# Double-pass shadowing of an absorber trench: margin comments

**The statement.** A trench of width $w$ is cut through an opaque absorber of height $h$. Below the absorber lies a multilayer that reflects as if from a plane at depth $d$ under the absorber's lower face. Light arrives at angle $\theta$ to the mask normal, and the lines run perpendicular to the plane of incidence. The reflected bright strip then has the width

$$w_{\rm b}=w-2(h+d)\tan\theta$$

at the mask, as long as this is positive. With $M$ the reduction ratio (mask length divided by wafer length), the geometric image at the wafer is narrowed by

$$\Delta W=\frac{2(h+d)\tan\theta}{M}.$$

**Conventions for all comments.** The $x$ axis lies in the mask plane, perpendicular to the lines, and the trench occupies $0<x<w$. The $z$ axis points from the mirror towards the light, with $z=0$ at the effective mirror plane. The absorber fills the heights $d<z<d+h$ outside the trench. Light travels towards $+x$ both before and after reflection. I write $t=\tan\theta$ with $0<\theta<\pi/2$. All widths are measured along $x$, not perpendicular to the beam.

**On "effective mirror plane".** A multilayer returns light from many depths, so $d$ needs a definition. Let a narrow beam enter the multilayer surface at one point and leave it displaced by $\delta$ along $x$. A plane mirror at depth $d$, reached by straight rays at angle $\theta$, gives the displacement $2dt$. The effective depth is therefore defined by

$$d=\frac{\delta}{2\tan\theta}.$$

The angle in this formula is the one outside the multilayer. Refraction inside is contained in $\delta$ and needs no second correction.

## First derivation: rays and inequalities

**On choosing the ray's label.** Label each ray by the point $x_0$ where it meets the effective mirror plane. The law of reflection keeps its slope along $x$ and reverses its vertical direction. At height $z$ the two branches are therefore at

$$x_{\rm in}(z)=x_0-zt,\qquad x_{\rm out}(z)=x_0+zt.$$

The incoming branch lies to the left of $x_0$, since the light moves to the right while it descends. The outgoing branch lies to the right.

**On what "clear" demands.** A ray contributes to the bright strip if both branches stay inside the trench at every absorber height:

$$0<x_0-zt<w,\qquad 0<x_0+zt<w,\qquad d\le z\le d+h.$$

These are four inequalities for each $z$. Since $zt\ge 0$, two of them follow from the other two: $x_0>zt$ implies $x_0>-zt$, and $x_0<w-zt$ implies $x_0<w+zt$. What remains is

$$zt<x_0<w-zt .$$

**On why the top edges decide.** The lower bound rises with $z$ and the upper bound falls with $z$. The interval is therefore tightest at the greatest height, $z=h+d$, and every lower level is then satisfied as well:

$$(h+d)t<x_0<w-(h+d)t .$$

Its length is

$$w_{\rm b}=w-2(h+d)t .$$

This is the stated width at the mask. If $w\le 2(h+d)t$, the interval is empty and no ray makes the double pass.

**On why $d$ enters beside $h$.** There is no absorber between the mirror plane and $z=d$, yet that gap counts in full. The reason is in the last step: the limits are set by the top edges, and their height above the mirror is $h+d$. For an isolated trench, a thin opaque sheet at height $h+d$ with the same opening would leave the same interval.

**On where the light is lost.** The mirror-plane interval is cut by $(h+d)t$ on each side. The same loss can be counted by the position $x_{\rm top}$ at which light enters the upper opening, and then it all appears on the right:

| Stage | Position at the end of the stage | Entry width lost |
|---|---|---|
| Down through the absorber | $x_{\rm top}+ht$ | $ht$ |
| Down to the mirror and back | $x_{\rm top}+ht+2dt$ | $2dt$ |
| Up through the absorber | $x_{\rm top}+2ht+2dt$ | $ht$ |

Each position must remain below $w$. The first loss falls on the right wall, the second on the underside of the right absorber, and the third on the right wall again. The sum is $2(h+d)t$. The two counts describe the same rays with different labels, so adding them together would count the loss twice.

**On the position of the strip.** Suppose that the projection optics is focused on the plane $z=\zeta$. The outgoing rays, extended in straight lines to that plane, cross it at $x_0+\zeta t$. All rays move by the same amount, so the width stays $w_{\rm b}$, while the centre lies at

$$x_{\rm c}=\frac{w}{2}+\zeta t .$$

Focus on the effective mirror plane leaves the strip centred in the trench. Focus on another plane displaces the pattern without changing the narrowing.

## Second derivation: a wave envelope and shift operators

**On the field used.** Take the electric field parallel to the lines and uniform along them. In vacuum this single component obeys the scalar Helmholtz equation with wavenumber $k=2\pi/\lambda$. The time factor is $e^{-i\omega t'}$, with $t'$ the time. Write the field as a carrier times an envelope,

$$E(x)=e^{iKx}A(x),\qquad K=k\sin\theta,\qquad A(x)=\int\frac{dq}{2\pi}\,\hat A(q)\,e^{iqx}.$$

**On how a slope comes out of a wave equation.** Travel through a vertical distance $s$, down or up, multiplies the component with lateral wavenumber $p=K+q$ by $e^{ik_z(p)s}$, where $k_z(p)=\sqrt{k^2-p^2}$. Its derivatives at $p=K$ are

$$k_z'(K)=-\frac{K}{k_z(K)}=-\tan\theta,\qquad k_z''(K)=-\frac{k^2}{k_z(K)^3}=-\frac{1}{k\cos^3\theta}.$$

Hence

$$k_z(K+q)=k\cos\theta-q\tan\theta-\frac{q^2}{2k\cos^3\theta}+\dots$$

Keep the terms up to first order in $q$. The constant term gives a common phase. The linear term turns $e^{iqx}$ into $e^{iq(x-st)}$, so that

$$A(x)\;\to\;A(x-st).$$

The envelope moves to the right by $st$. No ray has been assumed: the tangent is the derivative of the dispersion relation.

**On the mirror as a phase.** Let the multilayer, referred to its upper surface, have the reflection coefficient $r(p)=|r|e^{i\varphi(p)}$. Take $|r|$ as constant over the envelope's spectrum and $\varphi$ as linear there. Reflection then gives

$$A(x)\;\to\;r(K)\,A\big(x+\varphi'(K)\big),$$

which is a displacement $\delta=-\varphi'(K)$. With the definition of $d$ above,

$$d=-\frac{\varphi'(K)}{2\tan\theta}.$$

As a check, a plane mirror at depth $d$ in vacuum has $\varphi(p)=2d\,k_z(p)$ plus a constant. Its derivative at $K$ is $-2dt$, and the formula returns the depth $d$.

**On the walls as projections.** Let $g(x)=1$ for $0<x<w$ and $g(x)=0$ elsewhere. Let $G$ multiply by $g(x)$, and let $S_a$ shift a function by $a$, so that $(S_af)(x)=f(x-a)$. Moving a shift past a multiplication displaces the multiplier:

$$S_a\,g(x)=g(x-a)\,S_a .$$

Cut the absorber into $N$ slices, with $\varepsilon=ht/N$. The opaque material sets the envelope to zero outside the trench at each slice boundary. One pass through the absorber is then

$$D=(GS_\varepsilon)^N G=\left[\prod_{j=0}^{N}g(x-j\varepsilon)\right]S_{ht}.$$

**On why slicing leaves no trace.** The factor $g(x-j\varepsilon)$ equals one on the interval from $j\varepsilon$ to $w+j\varepsilon$. Any point common to the first and last intervals exceeds $ht$ and lies below $w$, so it belongs to all the intervals between. The product therefore reduces to its end factors for every $N$:

$$D=g(x)\,g(x-ht)\,S_{ht}.$$

**On joining the two passes.** The complete path is a pass down, the mirror displacement $2dt$, and a pass up. Apart from $r(K)$ and common phases, the operator is

$$D\,S_{2dt}\,D=g(x)\,g(x-ht)\,g(x-ht-2dt)\,g(x-2ht-2dt)\;S_{2(h+d)t}.$$

An incident plane wave has a constant envelope, which the last shift leaves unchanged. The four factors equal one together where $x$ exceeds the largest left end, $2(h+d)t$, and stays below the smallest right end, $w$. With unit incident amplitude,

$$w_{\rm b}=\int\left|\frac{A_{\rm out}(x)}{r(K)}\right|^2dx=w-2(h+d)t .$$

This is the first derivation's width. Here the strip is described at the absorber's top, so its left edge carries the whole displacement.

## From the mask to the wafer

**On the factor $M$.** An image formed at reduction ratio $M$ maps a separation $\Delta x$ at the mask to $\Delta x/M$ at the wafer. Both edges of the bright strip are mapped by the same ratio. The drawn trench would give $w/M$, the shadowed strip gives $w_{\rm b}/M$, and the difference is

$$\Delta W=\frac{w-w_{\rm b}}{M}=\frac{2(h+d)\tan\theta}{M}.$$

The factor 2 belongs to the double pass and the factor $1/M$ to the imaging.

**On the correction.** The narrowing does not depend on $w$. To obtain a geometric image of width $W$, draw the space as

$$w_{\rm draw}=MW+2(h+d)\tan\theta .$$

In a grating of fixed pitch $P$, the absorber line must then be drawn as $P-w_{\rm draw}$. Widening the space changes neither $h$, $d$ nor $\theta$, so one addition completes the correction.

**On neighbouring trenches.** A ray could enter one trench and leave by the next if it passed beneath the whole absorber line between them. Its lateral travel below the absorber is $2dt$. A line at least this wide excludes such rays, and each trench of a grating then acts as an isolated one.

**On lines at another angle.** Let the plane of incidence make the angle $\phi$ with the $x$ axis. The ray's slope along $x$ becomes $\tan\theta\cos\phi$. Motion along the lines meets no wall, so the ray derivation carries over with

$$\Delta W(\phi)=\frac{2(h+d)\tan\theta\,|\cos\phi|}{M}.$$

The stated result is the case $\phi=0$. For lines parallel to the plane of incidence, $\phi=\pi/2$ and the narrowing vanishes.

## A worked TaN trench

**On the inputs.** Take a TaN absorber of height 70 nm, idealised as opaque, with trenches 128 nm wide at a pitch of 256 nm. The angle of incidence is 6° and the reduction ratio is 4. The effective mirror depth is an assumed 40 nm, so the results that contain it belong to this model.

| Quantity | At the mask (nm) | At the wafer (nm) |
|---|---|---|
| Narrowing due to $h$ | 14.7 | 3.68 |
| Narrowing due to $d$ | 8.41 | 2.10 |
| Total narrowing | 23.1 | 5.78 |
| Bright width, uncorrected | 105 | 26.2 |

To restore a geometric image of 32 nm, the space is drawn 151 nm wide. The absorber line is then 105 nm wide. This exceeds the lateral travel below the absorber, 8.41 nm, so the condition on neighbouring trenches holds after the correction too.

The bright strip narrows faster and faster as the angle of incidence grows, and it closes at 30.2° for the assumed mirror depth of 40 nm, but only at 42.4° for a mirror at the absorber's lower face, $d=0$. The curves give the uncorrected width $w_{\rm b}$ at the mask, set to zero once the strip has closed, with $h$ fixed at 70 nm and $w$ at 128 nm. The vertical line marks the angle of the worked trench.

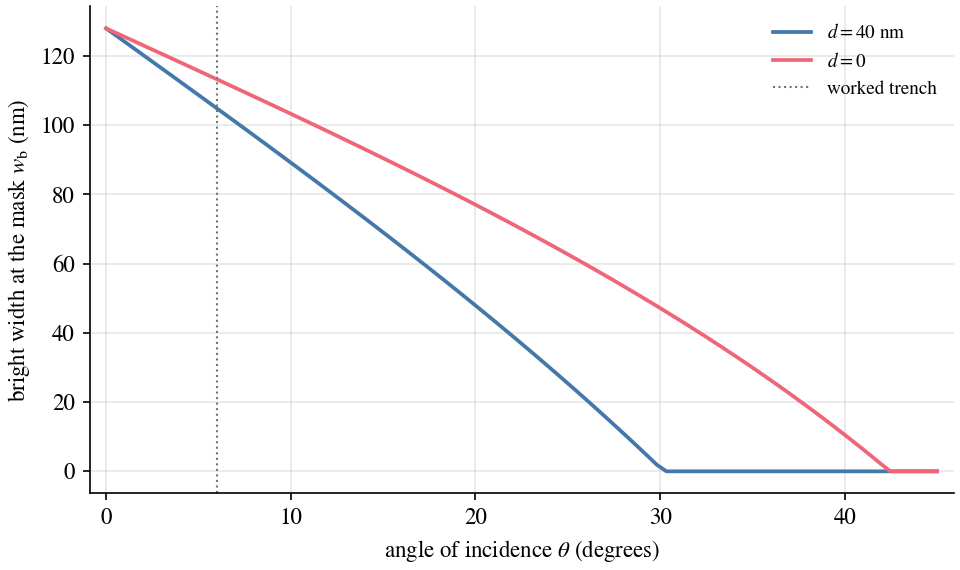

## What each route assumes

**Shared premises.** Both routes take vertical walls, a fully opaque absorber, one angle of incidence and a trench isolated in the sense above. Both treat the multilayer's lateral displacement as a single number $2dt$. The step to the wafer assumes that the image reproduces the strip's edges at the ratio $M$. It therefore gives the width of a geometric image and contains no pupil cutoff or resist threshold.

**The ray route.** It assumes straight rays between the mask's surfaces, the law of reflection at the effective plane, and loss of every ray that meets the absorber. It needs no wavelength or polarisation. The depth $d$ enters as a given displacement.

**The wave route.** It assumes a field parallel to the lines, walls that remove the field without scattering it, and a reflection coefficient of constant modulus and linear phase over the envelope's spectrum. In return it derives the slope from the wave equation and gives $d$ from the reflection phase. It also drops the terms beyond first order in $q$.

**On the dropped quadratic term.** For a plane mirror at depth $d$, the total vertical path is $2(h+d)$. The quadratic term then contributes a phase of magnitude

$$\Phi(q)=\frac{q^2(h+d)}{k\cos^3\theta}.$$

For the envelope component of period $w$, put $q=2\pi/w$ and $k=2\pi/\lambda$:

$$\Phi=\frac{2\pi\lambda(h+d)}{w^2\cos^3\theta}.$$

At a wavelength of 13.5 nm the worked trench gives 0.579 rad. Since $\Phi$ is proportional to $\lambda$ at fixed $q$, $h$, $d$ and $\theta$, it vanishes as $\lambda\to0$. The common result of the two routes is thus the geometric term of the shadowing, with diffraction inside the mask left out.